How much does a soft phonon at the zone boundary change the static permittivity of an oxide at room temperature? The model here is a single periodic row of alternating cations and anions, with illustrative parameters roughly like those of a hafnia-class oxide. Only $k_a$, the spring between neighbouring anions, differs between the two cases. The permittivity isn't plotted, but it can be estimated from the two panels.

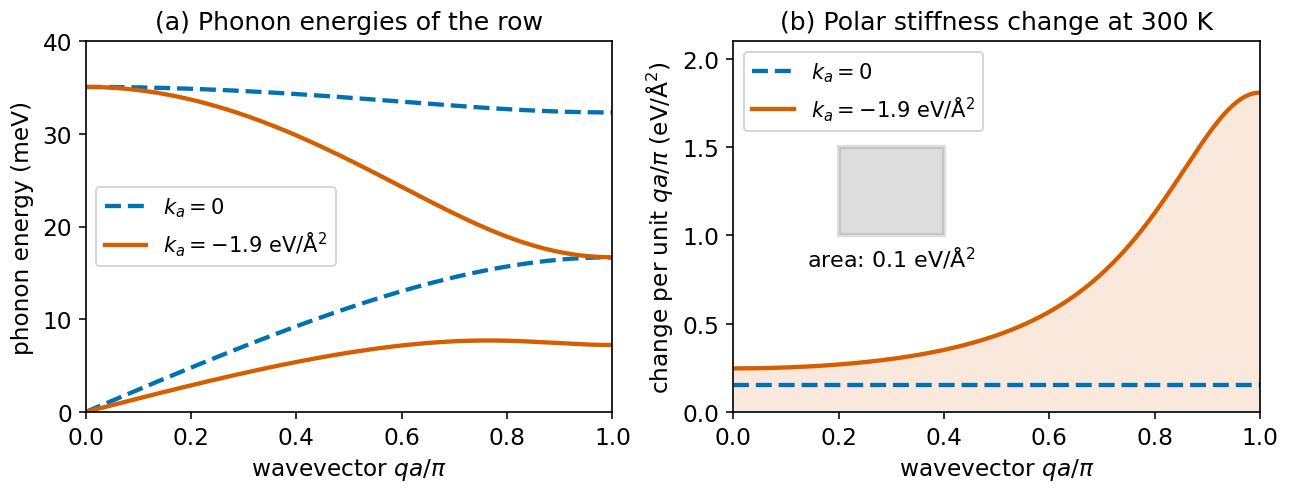

1. **Start at the left edge of (a), on the upper branches.** Dashed and solid curves meet there. At $q=0$ all cells move alike, so the anion–anion spring is never stretched. This is the polar mode, the one a uniform field drives. Its stiffness per cell, $K$, is 8 eV/Å² in both cases before thermal motion is included.

2. **Go to the right edge and find where the solid upper branch ends.** It lands on the end of the dashed *lower* branch. That shared point is the alternating cation motion: the anions stand still, so $k_a$ again plays no part. The soft mode at the bottom is therefore the alternating anion motion, which for $k_a=0$ sits at the top, near 32 meV. With the mass fixed, stiffness goes as energy squared, so it has fallen about twentyfold.

3. **Ask what that soft mode does to the permittivity directly.** Nothing: its dipoles cancel from cell to cell, so a uniform field exerts no net force on it. Any influence must come through anharmonicity.

4. **Now follow the solid curve in (b) to the right.** It climbs towards the boundary, not towards $q=0$, where the lower branch in (a) has its lowest energies. Long acoustic waves carry neighbouring ions along together, so even large amplitudes stretch the cation–anion bonds little. The soft boundary mode moves anions against resting cations, so its large thermal amplitude goes straight into those bonds. In this model they stiffen, on balance, when they vibrate more. The polar mode stretches the same bonds, so it stiffens too.

5. **Measure the shaded area, not the peak.** Every wavevector contributes, and the area is the total change $\delta K$. Count how many grey rectangles would fill it. The strip below the dashed line, about one and a half rectangles, would be there without any softening.

6. **Convert your count.** With $K=8+\delta K$ in eV/Å²,

$$\varepsilon = 4.5+\frac{141.4}{K},$$

where 4.5 is the electronic part and 141.4 eV/Å² contains the ionic charges and the cell volume. Without thermal motion this gives 22.2. Each rectangle takes off about 0.2, so a miscount by one hardly matters.

7. **Check which way the estimate errs.** Panel (b) is classical and first order in temperature. It leaves out that the same thermal motion also stiffens the soft mode, which reduces its amplitude. A classical calculation to all orders, on a ring of 24 cells, gives 21.2. Your value should lie a little below that: the soft mode lowers the permittivity, but by less than the shaded area suggests.